Many of us read a Bragg peak as a census entry: if there is a peak at some lattice spacing, some part of the crystal must have that spacing. This fails when differently spaced regions are thin and regularly stacked. Take a tetragonal ferroelectric with edges of 0.400 and 0.405 nm, roughly those of a lead-based relaxor ferroelectric. Its long axis alternates between two directions from layer to layer, giving two variants that fit together without strain. The figure shows a second-order reflection calculated for two such laminates. They differ only in the thickness of their layers. The horizontal axis runs along the layer normal in reciprocal space, and the dotted lines mark where thick crystals of each variant would diffract.

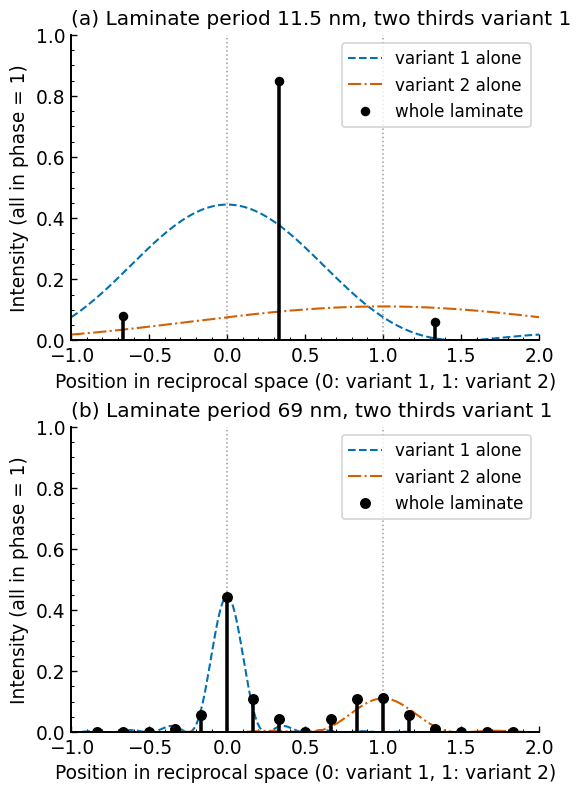

Begin with panel (b), where the expectation holds. The tallest black line stands on one dotted line, and a second group gathers around the other. Now look at the same two places in panel (a). There is no black line at either of them. Nearly all the intensity has gone into one peak between them, at a spacing that no layer possesses.

The dashed and dash-dotted curves show how this happens. Each is the intensity scattered by one variant's layer alone, and a thin layer gives a broad curve. Below the tall peak in (a), the blue curve reads about 0.38 and the orange about 0.09. Adding these intensities gives 0.47, well short of the black point. But waves add by amplitude, and here the two are in phase:

$$\left(\sqrt{0.38}+\sqrt{0.09}\right)^2\approx 0.85 .$$

Compare that with the height of the point. At the small peak on the far left the waves are in antiphase, and the black point falls below the blue curve: the two variants together scatter less than one of them would alone.

The tall peak's position has a meaning too. Relative to the average lattice, the phase gained across one layer is lost again across the next, so the main peak sits at the volume-weighted mean of the two variant positions. Read its place on the horizontal axis and you have the volume fraction of variant 2, which you can check against the panel's title.

A lone strong peak at an intermediate spacing is therefore no proof of an intermediate phase. A fine laminate of two ordinary variants can produce it as well. The weak companions on either side are the better witnesses, since a uniform crystal would have none. Their heights here are only a guide, because the calculation gives the walls between layers no thickness. Walls 1 nm wide, two to a period, would fill about a sixth of the finer laminate.

What a peak reports is the spacing averaged over the distance across which the waves still add in step. Only when the layers are thick enough does that become the spacing of a layer.